# Margin comments on the torus partition function of the Ising model

**Conventions.** The torus has periods $1$ and $\tau$ with $\mathrm{Im}\,\tau>0$; the first is space, the second is Euclidean time. Powers of $q=e^{2\pi i\tau}$ mean $q^x=e^{2\pi i x\tau}$. Sums over $n$ run over all integers, products over $n\ge1$:

$$\theta_3=\sum_n q^{n^2/2},\quad \theta_4=\sum_n(-1)^nq^{n^2/2},\quad \theta_2=\sum_n q^{(n+1/2)^2/2},\quad \eta=q^{1/24}\prod_n(1-q^n).$$

A and P stand for antiperiodic and periodic fermions. Partition functions are taken in the scaling limit at criticality, with the bulk factor (exponential in the area) removed.

## 1. To the line "the Ising model is a free Majorana fermion"

**Problem.** The critical chain of $N$ sites has $H=-\sum_j\sigma^x_j\sigma^x_{j+1}-\sum_j\sigma^z_j$ with $\sigma^x_{N+1}=s\,\sigma^x_1$, $s=\pm1$. Which fermion boundary condition belongs to which value of the spin-flip charge $Q=\prod_j\sigma^z_j$, and what are the vacuum energies?

**Solution.** Put $a_j=\big(\prod_{k<j}\sigma^z_k\big)\sigma^x_j$ and $b_j=\big(\prod_{k<j}\sigma^z_k\big)\sigma^y_j$. They anticommute with each other and square to 1. Multiplying out gives $\sigma^z_j=i\,b_ja_j$ and, inside the chain, $\sigma^x_j\sigma^x_{j+1}=-i\,b_ja_{j+1}$. On the closing bond the string runs around the whole chain:

$$b_Na_1=Q\,\sigma^z_N\sigma^y_N\sigma^x_1=-i\,Q\,\sigma^x_N\sigma^x_1 ,\qquad \sigma^x_N\sigma^x_1=-Q\,(-i\,b_Na_1).$$

Hence

$$H=i\sum_j b_j(a_{j+1}-a_j),\qquad a_{N+1}=-sQ\,a_1 .$$

The fermions are antiperiodic if $sQ=+1$ and periodic if $sQ=-1$. The boundary condition of the fermion is thus tied to the charge, and each sector keeps half of its Fock space.

A mode of momentum $k$ contributes $\pm\lambda_k$ to the energy, with $\lambda_k=|e^{ik}-1|=2|\sin(k/2)|$. The vacuum energies $-\sum_k\lambda_k$ are finite sums:

$$E_A=-\frac{2}{\sin(\pi/2N)}=-\frac{4N}{\pi}-\frac{4\pi}{N}\cdot\frac1{24}+\dots,\qquad
E_P=-2\cot\frac{\pi}{2N}=-\frac{4N}{\pi}+\frac{4\pi}{N}\cdot\frac1{12}+\dots$$

The bulk term is the same in both sectors and drops out. An excitation with $k=2\pi r/N$ costs $2\lambda_k\to(4\pi/N)|r|$, so $4\pi/N$ is the unit in which $L_0+\bar L_0-\frac1{24}$ is measured. The offsets are $-\frac1{24}$ for A and $+\frac1{12}$ for P.

The parity of the A vacuum also needs fixing. Give the term $\sum_j\sigma^z_j$ a coefficient $g\ge1$. Then $\lambda_k=|e^{ik}-g|$ vanishes at $g=1$, $k=0$ alone, and $k=0$ is absent from A. No level therefore crosses the A vacuum as $g$ falls from infinity to 1. At large $g$ that vacuum has all $\sigma^z_j=+1$, so it has $Q=+1$. In sector A, $Q=(-1)^F$, where $F$ counts the excitations.

## 2. To the line "the determinant is $|\theta_\nu/\eta|$"

**Problem.** Compute $D_{AA},D_{AP},D_{PA},D_{PP}$, where the first index is the spatial and the second the temporal boundary condition.

**Solution.** A fermion trace without insertion is antiperiodic in time; inserting $Q$ makes it periodic. Modes with $k>0$ and $k<0$ give factors in $q$ and $\bar q$, with $r$ half-integer in A and integer in P. Define

$$f_3=q^{-1/48}\prod_n(1+q^{n-1/2}),\quad f_4=q^{-1/48}\prod_n(1-q^{n-1/2}),\quad f_2=\sqrt2\,q^{1/24}\prod_n(1+q^n).$$

In sector A the traces are $D_{AA}=|f_3|^2$ and $D_{AP}=|f_4|^2$.

In sector P the mode $k=0$ has $\lambda_0=0$. Its two Majorana operators, one from the $a_j$ and one from the $b_j$, together act on a two-dimensional space whose states have opposite $Q$ and equal energy. This gives the factor 2 in $D_{PA}=2\,|q^{1/24}\prod_n(1+q^n)|^2=|f_2|^2$, and it gives $D_{PP}=0$. The $\sqrt2$ in $f_2$ is one chiral half of this doubling.

Jacobi's triple product yields $f_\nu^2=\theta_\nu/\eta$ for $\nu=2,3,4$. Therefore

$$D_{AA}=\left|\frac{\theta_3}{\eta}\right|,\quad D_{AP}=\left|\frac{\theta_4}{\eta}\right|,\quad D_{PA}=\left|\frac{\theta_2}{\eta}\right|,\quad D_{PP}=0 .$$

The products $f_\nu$ are holomorphic and free of zeros for $\mathrm{Im}\,\tau>0$, so they settle the sign of each square root $\sqrt{\theta_\nu/\eta}$.

## 3. To the line "summing over spin structures gives three characters"

**Problem.** Find $Z$ for periodic spins and read off the primary fields.

**Solution.** For $s=+1$, Problem 1 keeps $Q=+1$ in sector A and $Q=-1$ in sector P:

$$Z=\mathrm{Tr}_A\tfrac{1+Q}{2}(\cdots)+\mathrm{Tr}_P\tfrac{1-Q}{2}(\cdots)=\tfrac12\left(D_{AA}+D_{AP}+D_{PA}-D_{PP}\right)=\frac{|\theta_2|+|\theta_3|+|\theta_4|}{2|\eta|}.$$

The factor $\frac12$ is that of a projector. The sign of $D_{PP}$ has no effect on $Z$, because $D_{PP}=0$.

To split this into characters, set

$$\chi_0=\tfrac12(f_3+f_4),\qquad \chi_{1/2}=\tfrac12(f_3-f_4),\qquad \chi_{1/16}=\tfrac1{\sqrt2}f_2 .$$

The identity $\frac12(|f_3|^2+|f_4|^2)=|\frac{f_3+f_4}2|^2+|\frac{f_3-f_4}2|^2$ then gives

$$Z=|\chi_0|^2+|\chi_{1/2}|^2+|\chi_{1/16}|^2 .$$

These functions are characters of irreducible Virasoro representations, for the following reason. The Fock spaces are unitary with $c=\frac12$, hence sums of irreducible representations. By the theorem of Friedan, Qiu and Shenker their weights lie in $\{0,\frac1{16},\frac12\}$.

- $\chi_0$ counts chiral states with an even number of half-integer modes. All levels are integers, so the weight 0 alone can occur, and level 0 holds one state.
- $\chi_{1/2}$ counts an odd number of modes. All levels are half-integers, so the weight $\frac12$ alone can occur, and level $\frac12$ holds one state.
- In sector P the levels are $\frac1{16}$ plus integers on both sides. After projection the lowest level holds one state, so $(\frac1{16},\frac1{16})$ occurs once and its character has squared modulus $\frac12|f_2|^2$.

The primary fields of the periodic model are the identity $(0,0)$, the energy $\varepsilon\,(\frac12,\frac12)$ and the spin $\sigma\,(\frac1{16},\frac1{16})$. The charge $Q$ is $+1$ on the first two families and $-1$ on the third.

## 4. To the line "this is the only modular invariant"

**Problem.** Find every invariant $\sum_{ij}M_{ij}\,\chi_i\bar\chi_j$ built from the three characters, with the vacuum $(0,0)$ occurring once.

**Solution.** *The shift* $\tau\to\tau+1$. From the products,

$$f_3\to e^{-i\pi/24}f_4,\qquad f_4\to e^{-i\pi/24}f_3,\qquad f_2\to e^{i\pi/12}f_2 ,$$

so $\chi_h\to e^{2\pi i(h-1/48)}\chi_h$.

*The inversion* $\tau\to-1/\tau$. Poisson summation with $t=-i\tau$ reads

$$\sum_n e^{-\pi t(n+\alpha)^2}=t^{-1/2}\sum_m e^{-\pi m^2/t}\,e^{2\pi im\alpha}.$$

For $\alpha=0$ it gives $\theta_3(-1/\tau)=\sqrt{-i\tau}\,\theta_3(\tau)$, for $\alpha=\frac12$ it gives $\theta_4(-1/\tau)=\sqrt{-i\tau}\,\theta_2(\tau)$, and replacing $\tau$ by $-1/\tau$ gives the converse. Euler's identity $\prod_n(1+q^n)(1-q^{2n-1})=1$ means

$$f_2f_3f_4=\sqrt2,\qquad \theta_2\theta_3\theta_4=2\eta^3 .$$

So $\eta^3$ picks up $(-i\tau)^{3/2}$. On the imaginary axis $\eta>0$, and continuity then fixes the cube root: $\eta(-1/\tau)=\sqrt{-i\tau}\,\eta(\tau)$. The weights cancel in $f_\nu^2$. Since all $f_\nu$ are positive on the imaginary axis,

$$f_3\to f_3,\qquad f_4\to f_2,\qquad f_2\to f_4 .$$

In the order $(0,\frac12,\frac1{16})$ the characters transform with

$$S=\frac12\begin{pmatrix}1&1&\sqrt2\\1&1&-\sqrt2\\\sqrt2&-\sqrt2&0\end{pmatrix},\qquad S^2=1 .$$

*The invariants.* The $\chi_i$ have different leading powers of $q$, so they are linearly independent, and so are the nine products $\chi_i\bar\chi_j$. Invariance therefore holds coefficient by coefficient. The shift requires $h_i-h_j$ to be an integer wherever $M_{ij}\ne0$. No two of $0,\frac12,\frac1{16}$ differ by an integer, so $M$ is diagonal with entries $m_i$. The inversion requires $SMS=M$, which is $(m_j-m_i)S_{ij}=0$. As $S_{0,1/2}$ and $S_{0,1/16}$ are nonzero, all $m_i$ are equal, and the single vacuum sets them to 1.

The premises were unitarity, $c=\bar c=\frac12$, one vacuum and invariance under both generators. A single $D_{AA}$ is outside them: the shift turns it into $D_{AP}$.

## 5. To the line "twisted sectors contain $\psi$ and $\mu$"

**Problem.** Let $Z_{st}$ be the partition function with spins multiplied by $s$ around space and by $t$ around time. Find the other three functions and the fields of the spatially twisted sector.

**Solution.** A sign $t=-1$ inserts $Q$. For $s=-1$, Problem 1 gives $a_{N+1}=Q\,a_1$, so sector A now keeps $Q=-1$ and sector P keeps $Q=+1$. With $D_{PP}=0$,

$$\begin{aligned}
Z_{+-}&=\tfrac12(D_{AA}+D_{AP}-D_{PA})=|\chi_0|^2+|\chi_{1/2}|^2-|\chi_{1/16}|^2,\\
Z_{-+}&=\tfrac12(D_{AA}-D_{AP}+D_{PA})=\chi_0\bar\chi_{1/2}+\chi_{1/2}\bar\chi_0+|\chi_{1/16}|^2,\\
Z_{--}&=\tfrac12(-D_{AA}+D_{AP}+D_{PA})=-\chi_0\bar\chi_{1/2}-\chi_{1/2}\bar\chi_0+|\chi_{1/16}|^2 .
\end{aligned}$$

The twisted sector holds the fermions $\psi\,(\frac12,0)$ and $\bar\psi\,(0,\frac12)$ and the disorder field $\mu\,(\frac1{16},\frac1{16})$. The fields $\sigma$ and $\mu$ come from the two zero-mode states of sector P, which is why their weights agree.

The inversion exchanges $D_{AP}$ and $D_{PA}$, hence $Z_{+-}$ and $Z_{-+}$. The shift exchanges $D_{AA}$ and $D_{AP}$, hence $Z_{-+}$ and $Z_{--}$. Adding all four functions gives

$$Z_{++}+Z_{+-}+Z_{-+}+Z_{--}=D_{AA}+D_{AP}+D_{PA}=2Z_{++}. \qquad (\ast)$$

## 6. To the line "the torus depends on shape through $\tau$"

**Problem.** A ferromagnetic Ising model with equal couplings $K$ (in units of $k_BT$) sits on a triangular lattice, wrapped on a rhombus with sides $L\,\mathbf e_1$ and $L\,\mathbf e_2$ at an angle of 60°. Evaluate all $Z_{st}$ at criticality. The premise is that its scaling limit is the rotation-invariant theory above.

**Solution.** The ratio of the periods is $\rho=e^{i\pi/3}$, which satisfies $\rho=1+(-1/\rho)$. The inversion followed by the shift maps this torus to itself. Using the rules of Problem 4,

$$f_3(\rho)=e^{-i\pi/24}f_4(-1/\rho)=e^{-i\pi/24}f_2(\rho),\qquad f_4(\rho)=e^{-i\pi/24}f_3(-1/\rho)=e^{-i\pi/24}f_3(\rho).$$

The three moduli are equal, and $f_2f_3f_4=\sqrt2$ fixes them: $|f_\nu|^2=2^{1/3}$. Thus $D_{AA}=D_{AP}=D_{PA}=2^{1/3}$ and

$$Z_{++}(\rho)=\frac{3}{2^{2/3}},\qquad Z_{+-}(\rho)=Z_{-+}(\rho)=Z_{--}(\rho)=\frac1{2^{2/3}} .$$

Numerically $Z_{++}(\rho)=$ 1.8899. Each twisted function is one third of it.

The relative phase of $f_3$ and $f_4$ separates the first two families: $|f_3\pm f_4|^2=2^{1/3}\,(2\pm2\cos\frac{\pi}{24})$. Dividing the squared characters by $Z_{++}$ gives their shares.

| Family | Share of $Z_{++}(\rho)$ | Value |
|---|---|---|
| identity | $\frac23\cos^2\frac{\pi}{48}$ | 0.6638 |
| energy $\varepsilon$ | $\frac23\sin^2\frac{\pi}{48}$ | 0.002852 |
| spin $\sigma$ | $\frac13$ | 0.3333 |

## 7. To the line "the ratio is reached for large $L$"

**Problem.** Show that on this lattice the ratio $\frac13$ holds at every $L\ge1$, at the critical coupling $e^{4K}=3$, that is $K=$ 0.27465.

**Solution.** Let $N=L^2$ be the number of sites; there are $3N$ bonds, counted with multiplicity for small $L$. Let $Z_w$ be the lattice partition function with twist $w=(s,t)$.

*Step 1, contours.* Mark the honeycomb edge dual to each bond whose Boltzmann factor is $e^{-K}$. Around each triangle the number of marks is even. Each even edge set $E$ fixes one twist $w$, through the parity of marks crossed along closed paths, and it arises from two spin configurations. Summing over $w$ removes every restriction on how $E$ winds:

$$\sum_wZ_w=2\,e^{3NK}\sum_{E\ \mathrm{even}}e^{-2K|E|} .$$

*Step 2, honeycomb spins.* With $\tanh K^*=e^{-2K}=1/\sqrt3$, the same sum is the high-temperature expansion of a periodic honeycomb model on $2N$ sites:

$$Z_{\rm hex}=2^{2N}(\cosh K^*)^{3N}\sum_{E\ \mathrm{even}}(\tanh K^*)^{|E|} .$$

*Step 3, star to triangle.* Summing over one honeycomb sublattice replaces each star by a triangle:

$$2\cosh\big(K^*(s_1+s_2+s_3)\big)=A\,e^{K'(s_1s_2+s_2s_3+s_3s_1)},\qquad e^{4K'}=\frac{\cosh3K^*}{\cosh K^*}=2\cosh2K^*-1,\qquad A=2e^{K'}\cosh K^* .$$

Here $\cosh2K^*=2$, so $e^{4K'}=3$ and $K'=K$. The remaining sublattice is the original periodic triangular model, and $Z_{\rm hex}=A^NZ_{++}$.

*Step 4, the constant.* Combining the steps,

$$\sum_wZ_w=2\left[\frac{e^{3K}A}{4\cosh^3K^*}\right]^NZ_{++}=2\left[\frac{e^{4K}}{2\cosh^2K^*}\right]^NZ_{++}=2Z_{++},$$

because $\cosh^2K^*=\frac32$. This is relation $(\ast)$, now on the finite lattice.

*Step 5, rotation.* A rotation by 60° maps the rhombic torus to itself and sends $\mathbf e_1\to\mathbf e_2\to\mathbf e_2-\mathbf e_1$. It permutes the three nontrivial twists cyclically, so their partition functions are equal. Then $Z_{++}+3Z_{-+}=2Z_{++}$, and

$$\frac{Z_{+-}}{Z_{++}}=\frac{Z_{-+}}{Z_{++}}=\frac{Z_{--}}{Z_{++}}=\frac13\qquad\text{for every }L\ge1 .$$

For $L=1$ the statement can be read off directly: one site with three bonds to itself has $Z_{++}=2e^{3K}$ and $Z_{-+}=2e^{-K}$, with ratio $e^{-4K}=\frac13$. For $L=3$ the trace of the cubed $8\times8$ transfer matrix, with and without a spin flip, gives $Z_{+-}/Z_{++}=$ 0.333333.

The free-energy cost of an antiperiodic seam is therefore $k_BT\ln3$, or 1.099 in units of $k_BT$, at each size $L$ and for each of the three seams. The continuum sum over spin structures at $\tau=e^{i\pi/3}$ gives the same value.

The sizes $L=1$, 2 and 3 are compared through their exact ratios $Z_{-+}/Z_{++}$ on the 60° rhombic torus, plotted against the coupling $K$. The three curves cross at the critical coupling $K=$ 0.27465, where each equals $\frac13$. Away from it the ratio depends on $L$: at weaker nonzero coupling it is larger for larger $L$, and at stronger coupling it is smaller.

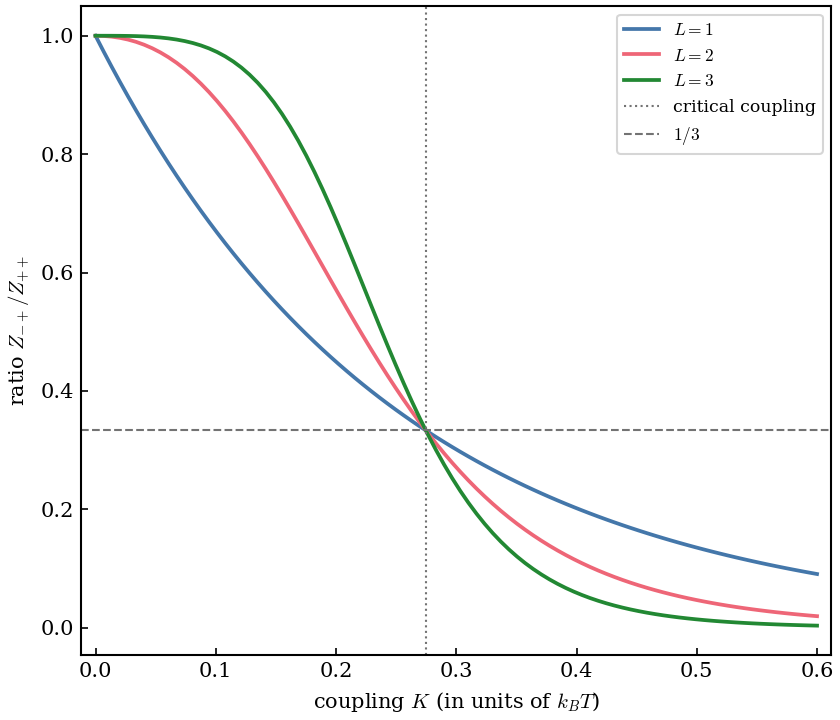

